# Chance level of reticle repeaters

## Result

A wafer carries $F$ exposure fields printed from one mask, and each field holds the same $M$ die sites. If every die fails with probability $p$, independently from field to field at each site, the expected number of sites that fail in at least $k$ fields is

$$
E[A_k]=M\,T_k(F,p),\qquad T_k(F,p)=\sum_{n=k}^{F}\binom{F}{n}p^n(1-p)^{F-n},\qquad 1\le k\le F .
$$

This is the chance level of repeaters. It becomes an alarm threshold once a budget $\alpha$ is set for the expected number of chance alarms per wafer:

$$
k^*=\min\{k:\;M\,T_k(F,p)\le\alpha\}.
$$

For $0<p<1$, $T_k$ falls strictly as $k$ rises, because each step in $k$ removes one positive term. A threshold exists when $M\,T_F=M p^F\le\alpha$.

## Symbols and conventions

- A *site* is a die position within the exposure field. It occurs once in each field.
- $X_{s,f}=1$ if the die at site $s$ in field $f$ fails, and $X_{s,f}=0$ otherwise.
- $N_s=\sum_f X_{s,f}$ is the number of fields in which site $s$ fails.
- $\mathbf 1[\cdot]$ equals 1 if the bracketed statement is true and 0 otherwise.
- $A_k=\sum_s\mathbf 1[N_s\ge k]$ is the number of sites that reach the count $k$.
- $\binom{a}{b}=0$ for integers $0\le a<b$.

The chance level describes a mask without a repeating defect. Haze enters later as an additional fail probability at one site.

## Threshold for a KrF image-sensor mask

Consider a model image-sensor wafer exposed with a KrF mask. It has $F=60$ complete fields and $M=48$ die sites per field. The background fail probability is assumed to be $p=0.05$, and the budget is $\alpha=0.01$ chance alarms per wafer. The last column is the bound $M\binom Fk p^k$, which the second derivation supplies.

| $k$ | $M\,T_k$ | $M\binom Fk p^k$ |
|---:|---:|---:|
| 9 | 0.137 | 1.39 |
| 10 | 0.0354 | 0.353 |
| 11 | 0.00823 | 0.0803 |
| 12 | 0.00173 | 0.0164 |
| 13 | 3.29 × 10⁻⁴ | 0.00303 |

The level misses the budget at $k=10$ and meets it at $k=11$. Since $T_k$ falls with $k$, the threshold is $k^*=11$.

The expected number of alarms also limits the probability of having any alarm. Since $\mathbf 1[A_k\ge1]\le A_k$,

$$
P(A_k\ge1)\le M\,T_k .
$$

If the sites are independent of one another as well, then

$$
P(A_k\ge1)=1-(1-T_k)^M ,
$$

which is 0.00820 at the threshold. If instead all sites share one fail pattern, $A_k$ is either 0 or $M$, and $P(A_k\ge1)=T_k$. The expectation is $M\,T_k$ in both cases.

## First derivation: complete fail patterns

This route lists every way in which one site can fail across the wafer, then adds the sites.

**Step 1: one pattern.** Fix a site $s$ and a set $G$ of $n$ fields. Let the site fail in every field of $G$ and pass in the other $F-n$ fields. By independence between fields, this pattern has probability

$$
p^n(1-p)^{F-n}.
$$

**Step 2: all patterns with the same count.** There are $\binom Fn$ sets of $n$ fields. Their patterns are mutually exclusive, since two different sets disagree in at least one field. Their probabilities therefore add:

$$
P(N_s=n)=\binom Fn p^n(1-p)^{F-n}.
$$

**Step 3: the tail.** The event $N_s\ge k$ is the disjoint union of the events $N_s=k,k+1,\ldots,F$. Hence

$$
P(N_s\ge k)=\sum_{n=k}^{F}\binom Fn p^n(1-p)^{F-n}=T_k(F,p).
$$

**Step 4: all sites.** The expectation of an indicator is the probability of its event, and expectation is linear whether or not the terms are independent. Therefore

$$
E[A_k]=\sum_{s=1}^{M}E\big[\mathbf 1[N_s\ge k]\big]
=\sum_{s=1}^{M}P(N_s\ge k)=M\,T_k(F,p).
$$

This proves the result. $\square$

## Second derivation: groups of coincident fails

This route never asks for the probability that a die passes. It counts groups of fields that fail together, and recovers the number of repeaters from those counts.

**Step 1: count the groups.** Let $B_j$ be the number of pairs consisting of a site and a group of $j$ fields in which that site fails in every field of the group. A site with $N_s$ fails contributes $\binom{N_s}{j}$ groups, so

$$
B_j=\sum_{s=1}^{M}\binom{N_s}{j}.
$$

There are $M\binom Fj$ possible pairs, and each one fails completely with probability $p^j$. By linearity,

$$
E[B_j]=M\binom Fj p^j .
$$

**Step 2: recover the indicator.** For integers $N\ge0$ and $k\ge1$,

$$
\mathbf 1[N\ge k]=\sum_{j\ge k}(-1)^{j-k}\binom{j-1}{k-1}\binom Nj .
$$

To prove this, call the right side $g(N)$. It vanishes for $N<k$, because every $\binom Nj$ in it vanishes. Pascal's rule gives $\binom{N+1}{j}-\binom Nj=\binom{N}{j-1}$. For $N\ge k-1$,

$$
\binom{N}{j-1}\binom{j-1}{k-1}=\binom{N}{k-1}\binom{N-k+1}{j-k}.
$$

With $i=j-k$, the increment of $g$ is therefore

$$
g(N+1)-g(N)=\binom{N}{k-1}\sum_{i=0}^{N-k+1}(-1)^i\binom{N-k+1}{i}.
$$

By the binomial theorem the sum is 1 for $N=k-1$ and 0 for $N\ge k$. Thus $g$ rises from 0 to 1 at $N=k$ and stays there, as claimed.

**Step 3: take the expectation.** Insert $N=N_s$, add the sites and use Step 1:

$$
E[A_k]=M\,Q_k(p),\qquad
Q_k(p)=\sum_{j=k}^{F}(-1)^{j-k}\binom{j-1}{k-1}\binom Fj p^j .
$$

**Step 4: sum the alternating series.** Differentiate with respect to $p$. The identities

$$
j\binom Fj=F\binom{F-1}{j-1},\qquad
\binom{F-1}{j-1}\binom{j-1}{k-1}=\binom{F-1}{k-1}\binom{F-k}{j-k}
$$

turn the derivative into

$$
\begin{aligned}
Q_k'(p)&=F\binom{F-1}{k-1}p^{k-1}\sum_{i=0}^{F-k}\binom{F-k}{i}(-p)^i\\
&=F\binom{F-1}{k-1}p^{k-1}(1-p)^{F-k}.
\end{aligned}
$$

Since $Q_k(0)=0$,

$$
Q_k(p)=F\binom{F-1}{k-1}\int_0^p t^{k-1}(1-t)^{F-k}\,dt .
$$

**Step 5: return to a finite sum of positive terms.** For $k<F$, integration by parts gives

$$
\int_0^p t^{k-1}(1-t)^{F-k}dt
=\frac{p^k(1-p)^{F-k}}{k}+\frac{F-k}{k}\int_0^p t^k(1-t)^{F-k-1}dt .
$$

Multiply by $F\binom{F-1}{k-1}=k\binom Fk$. In the last term use $(F-k)\binom Fk=F\binom{F-1}{k}$. The result is the recursion

$$
Q_k(p)=\binom Fk p^k(1-p)^{F-k}+Q_{k+1}(p),\qquad Q_F(p)=p^F .
$$

Repeated use from $k$ up to $F$ yields

$$
Q_k(p)=\sum_{n=k}^{F}\binom Fn p^n(1-p)^{F-n}=T_k(F,p),
$$

and hence $E[A_k]=M\,T_k(F,p)$. $\square$

**A small case.** For $F=3$ and $k=2$ the group series is $3p^2-2p^3$. The pattern sum is $3p^2(1-p)+p^3$, which expands to the same polynomial.

**A bound for hand calculation.** A site with $N_s\ge k$ has at least one failing group of $k$ fields, so $\mathbf 1[N_s\ge k]\le\binom{N_s}{k}$. Taking expectations gives

$$
M\,T_k(F,p)\le M\binom Fk p^k .
$$

In the model wafer this bound misses the budget at $k=12$ and meets it at $k=13$. A threshold set there respects the budget but lies 2 counts above $k^*$.

## What each route assumes

**The pattern route** assumes that, at each site, every complete pattern with $n\ge k$ fails has probability $p^n(1-p)^{F-n}$. It uses the probabilities of both failing and passing.

**The group route** assumes that, at each site, every group of $j\ge k$ fields fails together with probability $p^j$. It uses joint fails alone, and groups smaller than $k$ do not enter.

These two premises are equivalent. The probability that a group fails together is the sum over all patterns that contain the group. Conversely, inclusion and exclusion over the groups $H\supseteq G$ gives the probability that exactly the fields in $G$ fail:

$$
\sum_{H\supseteq G}(-1)^{|H|-|G|}p^{|H|}=p^{|G|}(1-p)^{F-|G|}.
$$

Independence between fields with a common $p$ implies both premises. The derivations are thus different calculations from equivalent probability models.

**Neither route assumes independence between sites.** Both add sites by linearity of expectation. If site $s$ has its own probability $p_s$, the same steps give $E[A_k]=\sum_s T_k(F,p_s)$.

**A shared random fail rate breaks the premise.** Suppose that $p$ varies from wafer to wafer but is common to all dies on one wafer, and that fields are independent once $p$ is fixed. Averaging the result over $p$ gives

$$
E[A_k]=M\,E[T_k(F,p)] .
$$

As an example, assume that $p$ is 0.02 or 0.08 with equal probability. Its mean is again 0.05, but the level at $k=11$ becomes 0.180 instead of 0.00823. This exceeds the budget more than tenfold. In this model, a threshold computed from the mean fail rate does not hold the chance alarms to the budget.

## Response to growing haze

Let haze affect one site of the mask. In the model it makes the die at that site fail with probability $h$ in each field, independently of the background and of the other fields. The die passes if it escapes both causes, so its fail probability is

$$
r=1-(1-p)(1-h)=p+h-ph .
$$

The count at the affected site is binomial with parameters $F$ and $r$. The site raises an alarm with probability $T_k(F,r)$, and the expected number of alarms on the wafer is

$$
(M-1)\,T_k(F,p)+T_k(F,r).
$$

Haze growth is represented by a rising $h$. The derivative found in Step 4 of the second derivation is positive for $0<r<1$, and $r$ rises with $h$ for $p<1$. The alarm probability therefore rises as the haze grows. For assumed values of $h$ and the threshold $k^*=11$ it is:

| $h$ | $r$ | Alarm probability at the haze site |
|---:|---:|---:|
| 0.05 | 0.0975 | 0.0291 |
| 0.1 | 0.145 | 0.247 |
| 0.2 | 0.240 | 0.883 |

An alarm probability of 0.9 on a single wafer requires $h=0.205$.

**Pooling two wafers.** If $p$ and $h$ are the same on two wafers and all their fields are independent at each site, the result applies with $2F$ in place of $F$. Keep the budget at 0.01 chance alarms, now per pair of wafers. The threshold is then $k^*=17$ fails in 120 fields, with a chance level of 0.00500. The alarm probability reaches 0.9 at $h=0.139$, a lower value than for one wafer. Under these premises the pair reveals the haze at an earlier stage of its growth.

The alarm probability climbs from near zero to near one as the haze grows, and the curve for the pooled pair reaches the required level of 0.9 at a smaller $h$ than the curve for one wafer. Plotted is the alarm probability at the haze site against $h$, with $p=0.05$ and 60 fields per wafer held fixed. The thresholds are $k^*=11$ for one wafer and $k^*=17$ for the pair.

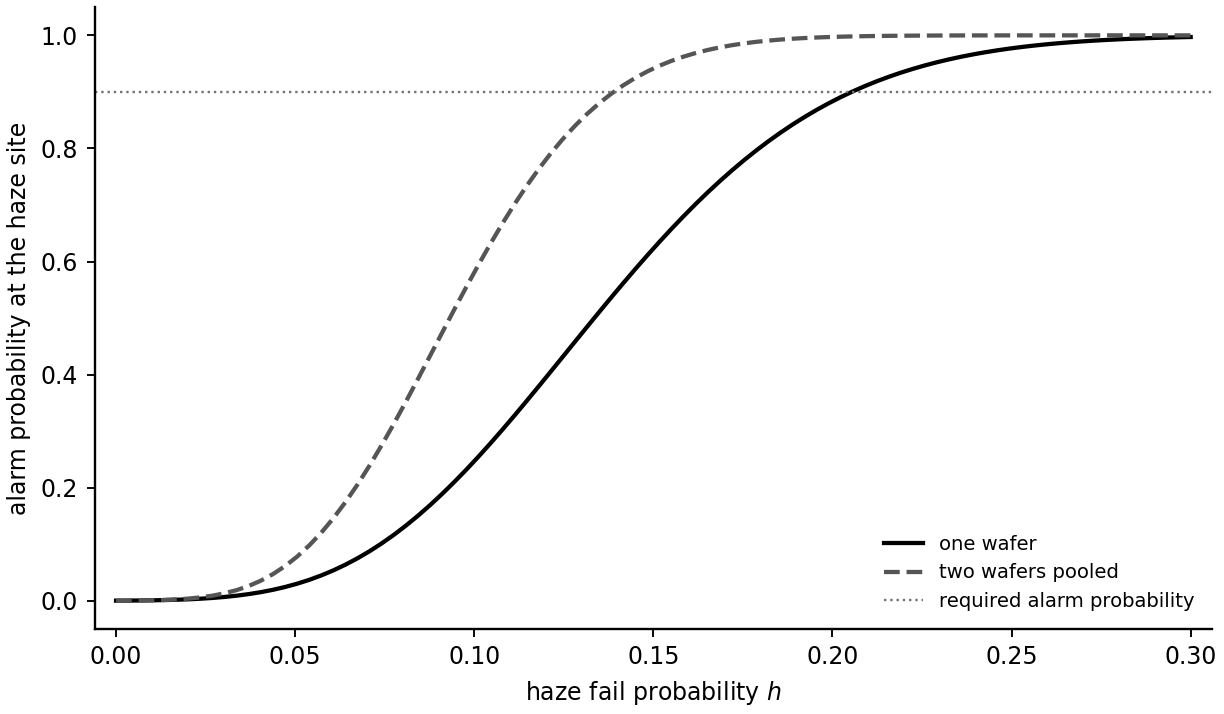

